# Back-action limit of a capacitive displacement amplifier

A transistor amplifier that reads the position of a vibrating beam through a biased capacitor adds noise to the measurement in two ways. First, its voltage noise and the voltage that its current noise makes across the node capacitance are mistaken for motion. Second, the current noise puts charge on the capacitor, which pulls the beam. Raising the bias reduces the first contribution and increases the second. The derivation below finds the best coupling, the least added displacement noise, and the corresponding noise temperature.

## 1. Premises and conventions

**Mechanics.** One beam mode is represented by a plate of mass $m$, spring constant $k$ and damping coefficient $c$. Its displacement $x$ is counted positive when the gap opens.

**Capacitor.** The plate faces a fixed electrode of area $A$ across a vacuum gap. The gap is $g$ at the operating point, with the bias applied. Fringing fields are left out, so the capacitance is $\varepsilon_0A/(g+x)$, with the value $C_0=\varepsilon_0A/g$ at $x=0$.

**Circuit.** The electrode is joined to the amplifier input. A fixed capacitance $C_p$, which includes wiring and transistor gate, lies between this node and ground. A resistor so large that it carries no signal current sets the static node voltage $V_0>0$.

**Amplifier.** The amplifier is a voltmeter that draws no current, with two noise generators: a voltage $e$ in series with the voltmeter, and a current $i$ flowing into the node. They are uncorrelated. The current generator includes any noise current of the bias resistor, and the voltage generator includes the noise of later stages.

**Spectra.** All spectral densities are one-sided in the frequency $f=\omega/2\pi$, so that $\langle a^2\rangle=\int_0^\infty S_a\,df$. The amplitude densities $e_n$ and $i_n$ are defined by $S_e=e_n^2$ and $S_i=i_n^2$. Signals vary as $e^{\mathrm j\omega t}$ with $\omega>0$. All signals are classical and small enough for first-order expansion.

## 2. One coupling constant for signal and back-action

Let the plate carry the charge $Q_0+q$, where $Q_0=C_0V_0$, and let the node voltage be $V_0+v$. The capacitor voltage and the electric force along $x$ are

$$
V=\frac{Q(g+x)}{\varepsilon_0A},\qquad
F_e=-\frac{\partial}{\partial x}\frac{Q^2(g+x)}{2\varepsilon_0A}=-\frac{Q^2}{2\varepsilon_0A}.
$$

The derivative in the force is taken at fixed charge, so the field energy is the whole potential energy. With the static field $E=V_0/g=Q_0/(\varepsilon_0A)$, the first-order changes are

$$
v=\frac{q}{C_0}+Ex,\qquad \delta F_e=-Eq. \tag{1}
$$

The noise current delivers the charge $q_i=i/(\mathrm j\omega)$ to the node. This charge is shared between the plate and the fixed capacitance:

$$
q+C_pv=q_i. \tag{2}
$$

Insert $q=q_i-C_pv$ in the first part of (1) and collect the terms in $v$. With $C=C_0+C_p$,

$$
v=\lambda x+\frac{q_i}{C},\qquad \lambda=\frac{C_0}{C}\,\frac{V_0}{g}. \tag{3}
$$

The plate charge follows from (2) and (3):

$$
q=\frac{C_0}{C}q_i-C_p\lambda x .
$$

The force in (1) therefore becomes

$$
\delta F_e=-\lambda q_i+k_ex,\qquad k_e=E\lambda C_p. \tag{4}
$$

The same constant $\lambda$ converts displacement to voltage and injected charge to force. A larger signal per unit displacement thus brings a larger back-action force per unit charge.

The second term in (4) lowers the spring constant to $K=k-k_e$. For an external force $F$, Newton's law gives

$$
x=\chi(F-\lambda q_i),\qquad
\chi(\omega)=\frac{1}{K-m\omega^2+\mathrm j\omega c}. \tag{5}
$$

The loaded resonance is $\omega_0=\sqrt{K/m}$, and there $\chi=-\mathrm j/(\omega_0c)$.

## 3. Added displacement noise

The voltmeter reads $u=v+e$. Substituting (5) in (3) and dividing the reading by $\lambda$ refers it to displacement:

$$
\frac{u}{\lambda}=\chi F+\frac{e}{\lambda}
+q_i\left(\frac{1}{\lambda C}-\lambda\chi\right). \tag{6}
$$

The first term is the displacement caused by the external force. The remaining terms are added by the amplifier. The current noise appears twice: once as a voltage across $C$, and once as real motion of the plate. Both parts stem from the same charge, so their amplitudes must be added before squaring.

The generators $e$ and $i$ are uncorrelated, and $|q_i|^2$ corresponds to the density $i_n^2/\omega^2$. Hence

$$
S_{\rm add}=\frac{e_n^2}{\lambda^2}
+\frac{i_n^2}{\omega^2}\left|\frac{1}{\lambda C}-\lambda\chi\right|^2. \tag{7}
$$

Expanding the square gives

$$
S_{\rm add}=\frac{1}{\lambda^2}\left(e_n^2+\frac{i_n^2}{\omega^2C^2}\right)
+\lambda^2|\chi|^2\frac{i_n^2}{\omega^2}
-\frac{2i_n^2}{\omega^2C}\,\mathrm{Re}\,\chi. \tag{8}
$$

The first term falls with the coupling, the second rises with it, and the third does not depend on it.

## 4. The best coupling

The optimisation compares designs with the same $\chi$, $C$, $e_n$ and $i_n$ at a chosen frequency. Because $k_e$ changes with the bias, the spring constant $k$ is chosen for each design so that $K=k-k_e$ stays the same.

Write the first two terms of (8) as $N/\lambda^2+B\lambda^2$, where

$$
N=e_n^2+\frac{i_n^2}{\omega^2C^2},\qquad B=\frac{|\chi|^2i_n^2}{\omega^2}.
$$

Completing the square gives

$$
\frac{N}{\lambda^2}+B\lambda^2
=\left(\frac{\sqrt N}{\lambda}-\sqrt B\,\lambda\right)^2+2\sqrt{NB}.
$$

The square is never negative and vanishes at

$$
\lambda_{\rm opt}^2=\sqrt{\frac NB}
=\frac{\omega}{|\chi|\,i_n}\sqrt{e_n^2+\frac{i_n^2}{\omega^2C^2}}. \tag{9}
$$

To write the minimum compactly, define a dimensionless ratio $\rho$ and an angle $\theta$ between 0 and $\pi$:

$$
\rho=\frac{i_n}{\omega Ce_n},\qquad
\cos\theta=\frac{\mathrm{Re}\,\chi}{|\chi|},\qquad
\sin\theta=\frac{|\mathrm{Im}\,\chi|}{|\chi|}.
$$

The ratio $\rho$ compares the voltage that the current noise makes across $C$ with the voltage noise itself. Substituting $2\sqrt{NB}$ in (8) yields

$$
\boxed{S_{\rm add,min}=\frac{2|\chi|e_ni_n}{\omega}
\left(\sqrt{1+\rho^2}-\rho\cos\theta\right)} \tag{10}
$$

In the limit $\rho\to0$ the bracket tends to 1, and the least added noise becomes

$$
S_{\rm add,min}\to\frac{2|\chi(\omega)|\,e_ni_n}{\omega}. \tag{11}
$$

Equation (11) thus applies when the voltage produced by $i_n$ across the node capacitance is small compared with $e_n$. Equation (10) holds for any $\rho$ under the premises of Section 1.

## 5. Thermal force noise

To turn the added noise into a temperature, the thermal noise of the beam is needed in the same convention. Let the bath exert a white force of density $S_F$ that does not depend on the bias. It can then be found from the unbiased beam, for which $K=k$. Equipartition requires $k\langle x^2\rangle/2=k_BT/2$, so

$$
\frac{k_BT}{k}=\frac{S_F}{2\pi}\,J,\qquad
J=\int_0^\infty\frac{d\omega}{(k-m\omega^2)^2+c^2\omega^2}. \tag{12}
$$

Set $y=m\omega-k/\omega$. Dividing the numerator and denominator of the integrand by $\omega^2$ gives

$$
J=\int_0^\infty\frac{1}{\omega^2}\,\frac{d\omega}{y^2+c^2}.
$$

The substitution $\omega\to k/(m\omega)$ changes $y$ into $-y$ and turns $d\omega/\omega^2$ into $(m/k)\,d\omega$, once the limits are put back in order. Therefore also

$$
J=\frac mk\int_0^\infty\frac{d\omega}{y^2+c^2}.
$$

Take the mean of the two forms and use $dy=(m+k/\omega^2)\,d\omega$. As $\omega$ runs from 0 to $\infty$, $y$ runs from $-\infty$ to $\infty$, so

$$
J=\frac{1}{2k}\int_{-\infty}^{\infty}\frac{dy}{y^2+c^2}=\frac{\pi}{2kc}.
$$

Equation (12) then gives

$$
S_F=4k_BTc. \tag{13}
$$

## 6. Noise temperature

The noise temperature $T_N$ is defined as the bath temperature at which the thermal displacement noise $4k_BTc|\chi|^2$ equals the added noise:

$$
T_N=\frac{S_{\rm add}}{4k_Bc|\chi|^2}. \tag{14}
$$

From (5), $|\mathrm{Im}\,\chi|=\omega c|\chi|^2$, so $\sin\theta=\omega c|\chi|$. With the optimum coupling, (10) and (14) give

$$
T_N=\frac{e_ni_n}{2k_B}\,
\frac{\sqrt{1+\rho^2}-\rho\cos\theta}{\sin\theta}. \tag{15}
$$

**On resonance.** Here $\mathrm{Re}\,\chi=0$, so $\cos\theta=0$ and $\sin\theta=1$:

$$
T_N(\omega_0)=\frac{e_ni_n}{2k_B}\sqrt{1+\rho^2}. \tag{16}
$$

For $\rho\to0$ this becomes $e_ni_n/(2k_B)$.

**The lower bound.** The Cauchy–Schwarz inequality for the vectors $(\rho,1)$ and $(\cos\theta,\sin\theta)$ states

$$
\rho\cos\theta+\sin\theta\le\sqrt{1+\rho^2}.
$$

The fraction in (15) is therefore at least 1, and

$$
T_N\ge\frac{e_ni_n}{2k_B} \tag{17}
$$

at every frequency. Equality requires the two vectors to be parallel, which means $\cot\theta=\rho$. By (5), $\cot\theta=(K-m\omega^2)/(\omega c)$. The condition becomes $K-m\omega^2=c\,i_n/(Ce_n)$, with the solution

$$
\omega_1=\sqrt{\omega_0^2-\frac{c\,i_n}{mCe_n}}, \tag{18}
$$

provided that the radicand is positive. This frequency lies below resonance. At $\omega_1$ the optimum coupling satisfies $\lambda^2\,\mathrm{Re}\,\chi=1/C$. In (6), the in-phase part of the back-action motion then cancels the direct voltage that the same charge makes across $C$.

## 7. The same optimum as an impedance match

With $F=0$, (3) and (5) give $v=q_i(1/C-\lambda^2\chi)$. Since $q_i=i/(\mathrm j\omega)$, the impedance offered to the noise current is

$$
Z=\frac{1}{\mathrm j\omega}\left(\frac1C-\lambda^2\chi\right). \tag{19}
$$

On resonance, $\chi=-\mathrm j/(\omega_0c)$ turns this into

$$
Z(\omega_0)=R_m-\frac{\mathrm j}{\omega_0C},\qquad
R_m=\frac{\lambda^2}{\omega_0^2c}. \tag{20}
$$

The moving beam acts as a resistance $R_m$ in series with the node capacitance. Putting (9) into (20) gives the matching rule

$$
R_{m,\rm opt}=\sqrt{\left(\frac{e_n}{i_n}\right)^2+\frac{1}{(\omega_0C)^2}}. \tag{21}
$$

The bias thus sets the beam's resistance, through $R_m\propto\lambda^2\propto V_0^2$. The reactance $1/(\omega_0C)$ causes the factor $\sqrt{1+\rho^2}$ in (16), and working at $\omega_1$ removes it.

## 8. Numerical illustration: a nanobeam with a cryogenic transistor amplifier

The example is a model of a silicon nanobeam read by a cryogenic transistor amplifier. All parameters in this table are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Loaded resonance $\omega_0/2\pi$ | 5 MHz |
| Effective mass $m$ | 10⁻¹⁵ kg |
| Quality factor $Q_m=m\omega_0/c$ | 10⁵ |
| Electrode area $A$ | 2 µm² |
| Gap with bias applied $g$ | 100 nm |
| Fixed node capacitance $C_p$ | 200 fF |
| Voltage noise $e_n$ | 0.3 nV/√Hz |
| Current noise $i_n$ | 1 fA/√Hz |

**Step 1: capacitance and noise ratio.** The beam capacitance is $C_0=$ 0.177 fF, and the total is $C=$ 200 fF. The noise ratio at resonance is $\rho=$ 0.530. The factor $\sqrt{1+\rho^2}=$ 1.13 is therefore kept.

**Step 2: coupling and bias.** The damping coefficient is $c=m\omega_0/Q_m=$ 3.14 × 10⁻¹³ kg/s. Equation (9) gives $\lambda_{\rm opt}=$ 1.03 × 10⁴ V/m, and (3) converts this to a bias of $V_0=\lambda_{\rm opt}gC/C_0=$ 1.16 V. The matched beam resistance is $R_m=$ 340 kΩ.

**Step 3: spring constant and stability.** The loaded spring constant is $K=m\omega_0^2=$ 0.987 N/m, and the electric softening is $k_e=$ 0.0238 N/m. The beam must therefore be designed with $k=K+k_e=$ 1.01 N/m.

For slow motion the bias resistor holds the voltage constant. The force is then $-\varepsilon_0AV_0^2/[2(g+x)^2]$, whose derivative at $x=0$ is $C_0V_0^2/g^2=$ 0.0238 N/m. This is smaller than $k$, so the operating point is stable against pull-in. The static force $C_0V_0^2/(2g)$ closes the gap by 1.18 nm, and the unbiased gap must be larger than $g$ by this amount.

**Step 4: added noise on resonance.** Equation (10) gives $\sqrt{S_{\rm add,min}}=$ 0.0468 pm/√Hz. The noise temperature from (16) is 12.3 mK, compared with the bound $e_ni_n/(2k_B)=$ 10.9 mK.

The next table separates the two coupling-dependent terms of (8), expressed as temperatures through (14). In each row $k$ is adjusted to keep $K$ fixed, and the gap with bias applied is $g$.

| Bias | First term (mK) | Back-action term (mK) | Total (mK) |
|---|---|---|---|
| $V_0/2$ = 0.580 V | 24.6 | 1.54 | 26.1 |
| $V_0$ = 1.16 V | 6.15 | 6.15 | 12.3 |
| $2V_0$ = 2.32 V | 1.54 | 24.6 | 26.1 |

The two terms are equal at the optimum. Halving and doubling the bias give the same total, because these changes exchange the sizes of the two terms.

Step 4 is extended here to a continuous range of bias: the two terms and their total are plotted on resonance, with $K$, $c$, $C$, $e_n$, $i_n$ and the loaded gap $g=$ 100 nm held fixed. The first term falls and the back-action term rises with the bias. They cross at 1.16 V, where the total has its minimum of 12.3 mK.

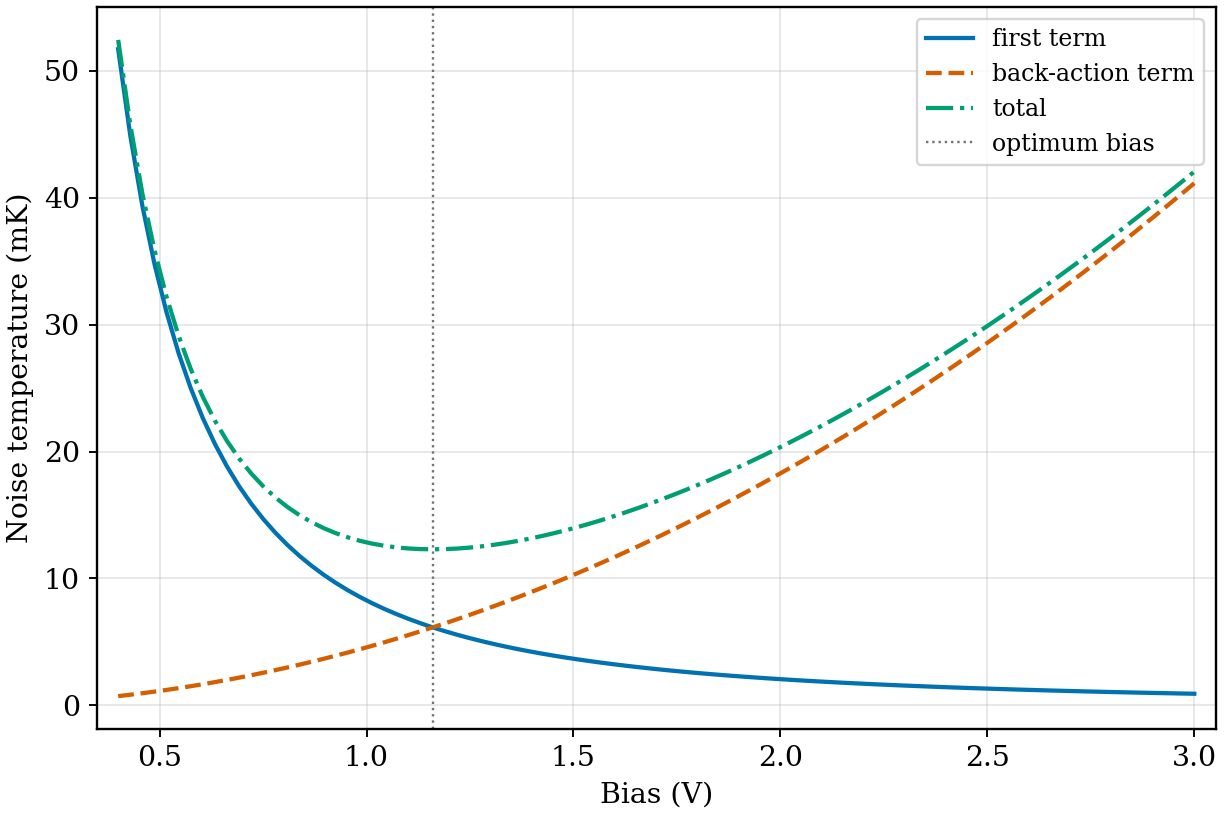

**Step 5: working below resonance.** Equation (18) places the frequency of least noise temperature 13.3 Hz below resonance. With the bias optimised for that frequency, 1.23 V, the noise temperature is 10.9 mK, which equals the bound (17).

**Step 6: comparison with the bath.** For a beam at 4 K, the ratio $T_N/T$ on resonance is 0.307 %. By (14), this is the fraction that the optimally coupled amplifier adds to the beam's thermal displacement noise.